Dear colleague,

The Hartree–exchange–correlation (Hxc) potential of a dot with one interacting level can be written in closed form, and its shape decides whether a Kohn–Sham calculation gives your charging curve a Coulomb-blockade plateau. I derive it twice, first by inverting the charging curve and then by minimising the free energy at fixed charge. I then apply it to a gate sweep and set out what each route assumes.

## The model and the result

Take a model dot in the channel of a semiconductor transistor. It has one spin-degenerate orbital and is in equilibrium with a lead at temperature $T$, with which it exchanges electrons and heat. I write $\tau=k_BT$ and measure the level energy $v$ from the chemical potential of the lead. The Hamiltonian, with the chemical potential included in this way, is

$$\hat H=v\hat N+U\hat n_\uparrow\hat n_\downarrow,\qquad \hat N=\hat n_\uparrow+\hat n_\downarrow,$$

where $U>0$ is the repulsion between two electrons on the dot. The empty state has energy $0$, the two singly occupied states have energy $v$, and the doubly occupied state has energy $2v+U$. Your gate moves the level according to $v=-\lambda eV_g$. Here $e$ is the elementary charge, $\lambda$ is a constant lever arm, and $V_g$ is counted from the voltage at which the level crosses the chemical potential.

The Kohn–Sham dot is a dot without repulsion, at the same temperature, whose level $v_s$ is placed so that it holds the same mean occupation $n=\langle\hat N\rangle$ as the real one. The Hxc potential is the shift that this requires:

$$v_{\rm Hxc}(n)=v_s(n)-v(n).\tag{1}$$

Throughout, $\tau>0$ and $0<n<2$; zero temperature is taken as a limit. Introduce

$$x=n-1,\qquad w=e^{-U/\tau},\qquad R=\sqrt{x^2+w(1-x^2)}.$$

The definition of $R$ gives two identities,

$$R^2-x^2=w(1-x^2),\qquad 1-R^2=(1-w)(1-x^2),\tag{2}$$

which show that $|x|<R<1$. Without repulsion, $w=1$ and $R=1$. The result to be derived is

$$\boxed{v_{\rm Hxc}(n)=U+\tau\ln\frac{x+\sqrt{x^2+e^{-U/\tau}(1-x^2)}}{1+x}}\tag{3}$$

## First derivation: invert the charging curve

In the grand-canonical ensemble each state has a weight proportional to its Boltzmann factor. With $z=e^{-v/\tau}$, the empty state has the factor $1$, each singly occupied state has $z$, and the doubly occupied state has $wz^2$. The partition function and the occupation are therefore

$$Z=1+2z+wz^2,\qquad n=\frac{2z+2wz^2}{1+2z+wz^2}.\tag{4}$$

This is the charging curve. Differentiating it gives

$$-\tau\frac{dn}{dv}=\langle\hat N^2\rangle-\langle\hat N\rangle^2>0,$$

where the inequality holds because states of different electron number all have nonzero weight. The occupation thus falls strictly from $2$ to $0$ as $v$ runs from $-\infty$ to $+\infty$, and each $n$ belongs to one value of $v$.

To find that value, multiply the expression for $n$ by $Z$ and collect powers of $z$. Since $2-n=1-x$ and $n=1+x$,

$$w(1-x)z^2-2xz-(1+x)=0.$$

The discriminant is $4x^2+4w(1-x^2)=4R^2$, so the roots are $(x\pm R)/[w(1-x)]$. Because $R>|x|$, one root is positive and the other negative. An exponential of a real number is positive, which selects

$$z=\frac{x+R}{w(1-x)},\qquad v(n)=-U-\tau\ln\frac{x+R}{1-x}.\tag{5}$$

In the Kohn–Sham dot the two spin states are filled independently according to the Fermi function, so that

$$n=\frac{2}{1+e^{v_s/\tau}},\qquad v_s(n)=-\tau\ln\frac{1+x}{1-x}.\tag{6}$$

Subtract (5) from (6). The factors $1-x$ cancel and leave

$$v_{\rm Hxc}=U+\tau\ln\frac{x+R}{1+x},$$

which is (3).

**The step.** The first identity in (2) can be read as $(x+R)/(1+x)=w(1-x)/(R-x)$. Inserting it gives the equivalent form

$$v_{\rm Hxc}=-\tau\ln\frac{R-x}{1-x}.\tag{7}$$

Now let $\tau\to0$ at fixed $x$, so that $w\to0$ and $R\to|x|$. For $x>0$ the logarithm in (3) tends to the finite number $\ln[2x/(1+x)]$, and its prefactor $\tau$ vanishes. For $x<0$ the logarithm in (7) tends to the finite number $\ln[2|x|/(1+|x|)]$. At $x=0$ we have $R=\sqrt w$, and (3) gives $U/2$ at every temperature. Hence

$$\lim_{\tau\to0}v_{\rm Hxc}(n)=\begin{cases}0,&0<n<1,\\ U/2,&n=1,\\ U,&1<n<2.\end{cases}\tag{8}$$

## Second derivation: minimise the free energy at fixed charge

This route starts from the minimum principle of thermodynamics: the equilibrium density operator $\hat\rho$ minimises $\mathrm{Tr}\,\hat\rho\hat H+\tau\,\mathrm{Tr}\,\hat\rho\ln\hat\rho$. Split the minimisation into two stages. First search over all density operators that have a given occupation $n$, and define

$$F(n)=\min_{\hat\rho\to n}\left[U\,\mathrm{Tr}\,\hat\rho\,\hat n_\uparrow\hat n_\downarrow+\tau\,\mathrm{Tr}\,\hat\rho\ln\hat\rho\right].$$

The level energy does not appear here, because it contributes the same amount $vn$ for every candidate. In the second stage, minimise $F(n)+vn$ over $n$, which gives $F'(n)=-v$. The same construction at $U=0$ defines $F_0(n)$, with $F_0'(n)=-v_s$. The definition (1) then becomes

$$v_{\rm Hxc}(n)=F'(n)-F_0'(n).\tag{9}$$

**Reduction to one variable.** Write $\hat\rho$ in the basis of the four occupation states and delete its off-diagonal elements. This changes neither the occupation nor the interaction energy, and by Klein's inequality it cannot lower the entropy $-k_B\mathrm{Tr}\,\hat\rho\ln\hat\rho$. We may therefore search among diagonal density operators. Since $p\ln p$ is convex, a given probability $s$ of single occupation is best shared equally between the two spins.

Let $p_0$ and $p_2$ be the probabilities of the empty and doubly occupied states. Normalisation requires $p_0+s+p_2=1$, and the prescribed occupation requires $p_2-p_0=x$. Thus

$$p_0=\frac{1-s-x}{2},\qquad p_2=\frac{1-s+x}{2},\qquad 0\le s\le1-|x|,$$

and the function to be minimised over $s$ is

$$\Phi(s,x)=Up_2+\tau\left[p_0\ln p_0+s\ln\frac s2+p_2\ln p_2\right].\tag{10}$$

**The minimum.** The first two derivatives at fixed $x$ are

$$\frac{\partial\Phi}{\partial s}=-\frac U2+\frac\tau2\ln\frac{s^2}{4p_0p_2},\qquad \frac{\partial^2\Phi}{\partial s^2}=\tau\left(\frac1{4p_0}+\frac1s+\frac1{4p_2}\right)>0.$$

The first derivative rises from $-\infty$ at $s=0$ to $+\infty$ at $s=1-|x|$. There is consequently a single minimum, inside the interval, and it satisfies

$$4p_0p_2=ws^2.\tag{11}$$

With $4p_0p_2=(1-s)^2-x^2$ this reads $(1-w)s^2-2s+1-x^2=0$. By the second identity in (2), its roots are $(1\pm R)/(1-w)$. The upper root exceeds $1$ and is no probability. The lower one, rewritten with the same identity, gives

$$s=\frac{1-x^2}{1+R},\qquad p_2=\frac{(1+x)(R+x)}{2(1+R)},\qquad p_0=\frac{(1-x)(R-x)}{2(1+R)}.\tag{12}$$

These expressions also solve (11) at $U=0$, where $R=1$.

**The derivative.** The value of $\Phi$ at the minimum is $F$. As $x$ changes, the minimising $s$ changes too, but this contributes nothing to $F'$ because $\partial\Phi/\partial s=0$ there. Differentiating (10) at fixed $s$ therefore gives

$$F'(n)=\frac U2+\frac\tau2\ln\frac{p_2}{p_0}=\frac U2+\tau\left[\operatorname{artanh}x+\operatorname{artanh}\frac xR\right],\tag{13}$$

where $\operatorname{artanh}y=\tfrac12\ln[(1+y)/(1-y)]$. Setting $U=0$ and $R=1$ gives $F_0'=2\tau\operatorname{artanh}x$, and (9) becomes

$$v_{\rm Hxc}=\frac U2+\frac\tau2\ln\frac{(R+x)(1-x)}{(R-x)(1+x)}.\tag{14}$$

By the first identity in (2), the argument of this logarithm equals $(R+x)^2/[w(1+x)^2]$. The factor $1/w$ contributes a second $U/2$, the square cancels the factor $\tfrac12$, and (3) follows again. The logarithm in (14) is odd in $x$, so the potential has the particle–hole symmetry $v_{\rm Hxc}(n)+v_{\rm Hxc}(2-n)=U$.

**The step.** The entropy of four states lies between $0$ and $k_B\ln4$, so the entropy term in (10) vanishes as $\tau\to0$. What remains is to make $Up_2$ as small as the constraints permit. From $p_2=p_0+x$ and $p_0,p_2\ge0$, the smallest $p_2$ is $\max(0,x)$. Hence

$$F(n)\to U\max(0,n-1),\qquad F_0(n)\to0.\tag{15}$$

The energy consists of two straight segments, of slope $0$ below $n=1$ and slope $U$ above it. These slopes are the two sides of the step (8).

## Plateau, ramp and gap

**The plateau.** For $-U<v<0$ and $\tau\to0$, we have $z\to\infty$ and $wz\to0$. The term $2z$ then dominates the partition function in (4), and $n\to1$ over this whole interval. Likewise $n\to0$ for $v>0$ and $n\to2$ for $v<-U$. You see a staircase whose middle plateau has the length $U/(\lambda e)$ in gate voltage.

A Kohn–Sham calculation solves (6) with $v_s=v+v_{\rm Hxc}(n)$. With the potential (3), this condition is the same equation as (5), so it returns the staircase. On the plateau, (6) gives $v_s\to0$. The Kohn–Sham level stays at the chemical potential while $v_{\rm Hxc}$ climbs the step and cancels the motion of the gate.

**The ramp.** In the spin-restricted mean-field approximation, the two spin states are occupied independently, each with probability $n/2$. Then $p_2=n^2/4$, and the entropy is that of the Kohn–Sham dot. Equation (10) gives $F-F_0=Un^2/4$, whose derivative is the potential $Un/2$. This is also the term of first order in $U$ in (3) at fixed temperature. With it, (6) becomes

$$v=-\frac{Un}{2}-\tau\ln\frac{n}{2-n}.\tag{16}$$

As $\tau\to0$ at fixed $n$, the last term vanishes and

$$n=-\frac{2v}{U},\qquad -U<v<0.$$

A linear ramp from $0$ to $2$ thus occupies the interval in which the interacting dot has its plateau.

**Fractional charge.** Let $q$ be the fractional part of $n$. The parabola $Un^2/4$ lies below the straight line through its values at the neighbouring integers by $Uq(1-q)/4$, whereas (15) lies on its own straight line. This curvature is the delocalisation error. For two identical, uncoupled dots sharing one electron at zero temperature, (15) gives zero interaction energy for every division of the charge. The mean field gives $U/4$ with the electron on one dot and $U/8$ with half on each, so it favours spreading the charge.

**The gap.** Let $E_N$ be the energy with $N$ electrons. The addition gap at one electron is $E_2+E_0-2E_1=U$. For the Kohn–Sham dot the same combination is $2v_s-2v_s=0$. The whole gap is therefore supplied by the jump in $v_{\rm Hxc}$, the derivative discontinuity.

## What you would see in a gate sweep

The slope of the charging curve is $dn/dV_g=\lambda e\chi$, where $\chi=-dn/dv=1/F''$. Using $dR/dx=(1-w)x/R$ and (2), the derivative of $\operatorname{artanh}(x/R)$ is $1/[R(1-x^2)]$. Equations (13) and (16) then give, for the interacting dot and the mean field respectively,

$$\chi=\frac{R(1-R)}{\tau(1-w)},\qquad \chi_{\rm MF}=\left[\frac U2+\frac{2\tau}{1-x^2}\right]^{-1}.\tag{17}$$

As $|x|$ goes from $0$ to $1$, $R$ rises from $\sqrt w$ to $1$, and $R(1-R)$ is largest at $R=\tfrac12$. If $U>2\tau\ln2$, so that $\sqrt w<\tfrac12$, the interacting slope has two peaks with a minimum between them at $n=1$. The mean-field slope has a single peak, located at $n=1$. At that point

$$\chi=\frac{1}{\tau\left(1+e^{U/2\tau}\right)},\qquad \chi_{\rm MF}=\frac{2}{U+4\tau}.$$

For numbers, take an assumed repulsion of 4 meV and an assumed lever arm of 0.25, at a temperature of 4 K. The results belong to this model dot. The ratio $U/\tau$ is 11.6, which satisfies the condition for two peaks, and the zero-temperature plateau is 16 mV long. The table compares the charging curve (4) with the self-consistent Kohn–Sham solution using (3), and with the mean-field solution of (16).

| $V_g$ (mV) | $n$ from (4) | $n$, Kohn–Sham | $v_{\rm Hxc}$ from (3) (meV) | $n$, mean field |
|---|---|---|---|---|
| 0 | 0.667 | 0.667 | 0.239 | 0.299 |
| 4 | 0.973 | 0.973 | 1.018 | 0.633 |
| 8 | 1.000 | 1.000 | 2.000 | 1.000 |
| 12 | 1.027 | 1.027 | 2.982 | 1.367 |
| 16 | 1.333 | 1.333 | 3.761 | 1.701 |

At the centre of the plateau the slope $dn/dV_g$ is 2.18 per volt. The mean field gives 93.0 per volt, which is larger by a factor of 42.6. If you measure the mean occupation and know $\lambda$ and $T$, equations (1) and (6) turn each data point into a value of the potential, $v_{\rm Hxc}=\lambda eV_g-\tau\ln[n/(2-n)]$, which you can compare with (3).

How much of the step survives at a finite temperature? The plot shows the potential (3) against $n$ for $U$ = 4 meV at 1, 4 and 16 K, together with the mean-field line $Un/2$. All curves pass through $U/2$ at $n=1$; cooling sharpens the rise there towards the step (8) from $0$ to $U$, while warming smooths it towards the mean-field line.

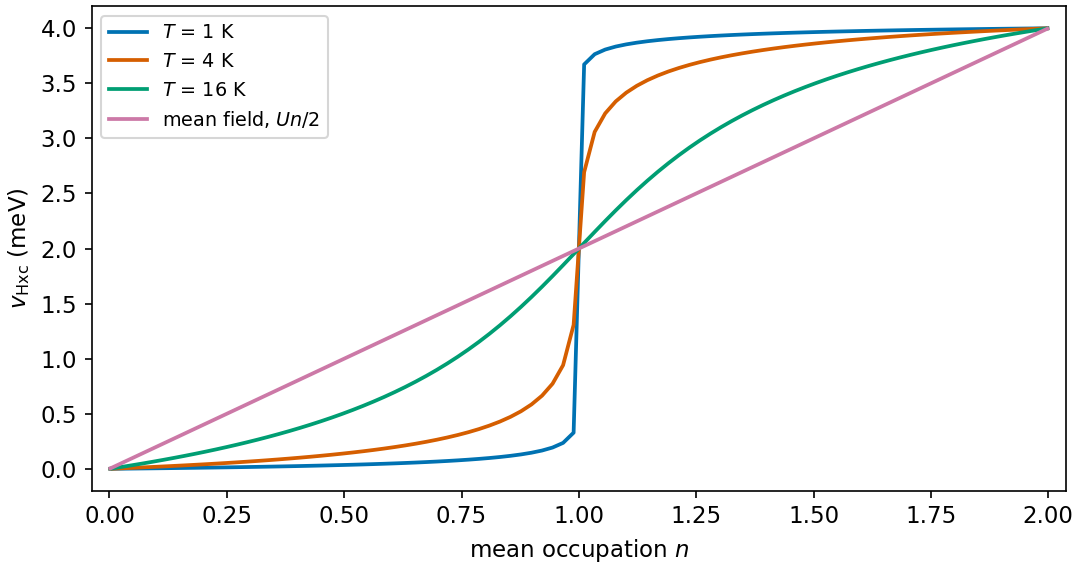

## What each route assumes

**Both routes** use the same physical premises. The dot has one orbital and four states, with no spin splitting, and $U$ is independent of the gate voltage. The lead fixes the temperature and the chemical potential but adds no tunnelling term to the Hamiltonian, so the level has no width. The dot is in equilibrium, with no source–drain bias. The Kohn–Sham dot has the same temperature as the real one, which makes $v_{\rm Hxc}$ the derivative of a free-energy difference that includes entropy. Neither route restricts the ratio $U/\tau$.

**The first route** takes the grand-canonical weights as its starting point and defines the potential as a difference of two level positions. It needs each occupation to correspond to one level position, which the positive variance of $\hat N$ established. Its inversion is a quadratic equation because the dot holds at most two electrons. It presupposes no density functional; the free-energy difference $F-F_0$ can be recovered afterwards by integrating $v_{\rm Hxc}$ from $n=0$, where both free energies vanish.

**The second route** takes as its starting point the minimum principle, with the von Neumann entropy and a search over all density operators, mixed states included. It assumes no form for the weights. Restricting the search to independent, equally occupied spin states produced the ramp. The route also needs $F$ to be differentiable. For $\tau>0$ this follows from the single interior minimum of $\Phi$; in the limit (15) it fails at $n=1$, and the two one-sided derivatives there differ by $U$.

The second route also recovers the starting point of the first. Equations (12) and (2) give $s/(2p_0)=(1+x)/(R-x)$, which equals the $z$ of (5), and (11) then gives $p_2/p_0=wz^2$. The minimising probabilities of the four states thus stand in the ratio $1:z:z:wz^2$, the grand-canonical weights of (4).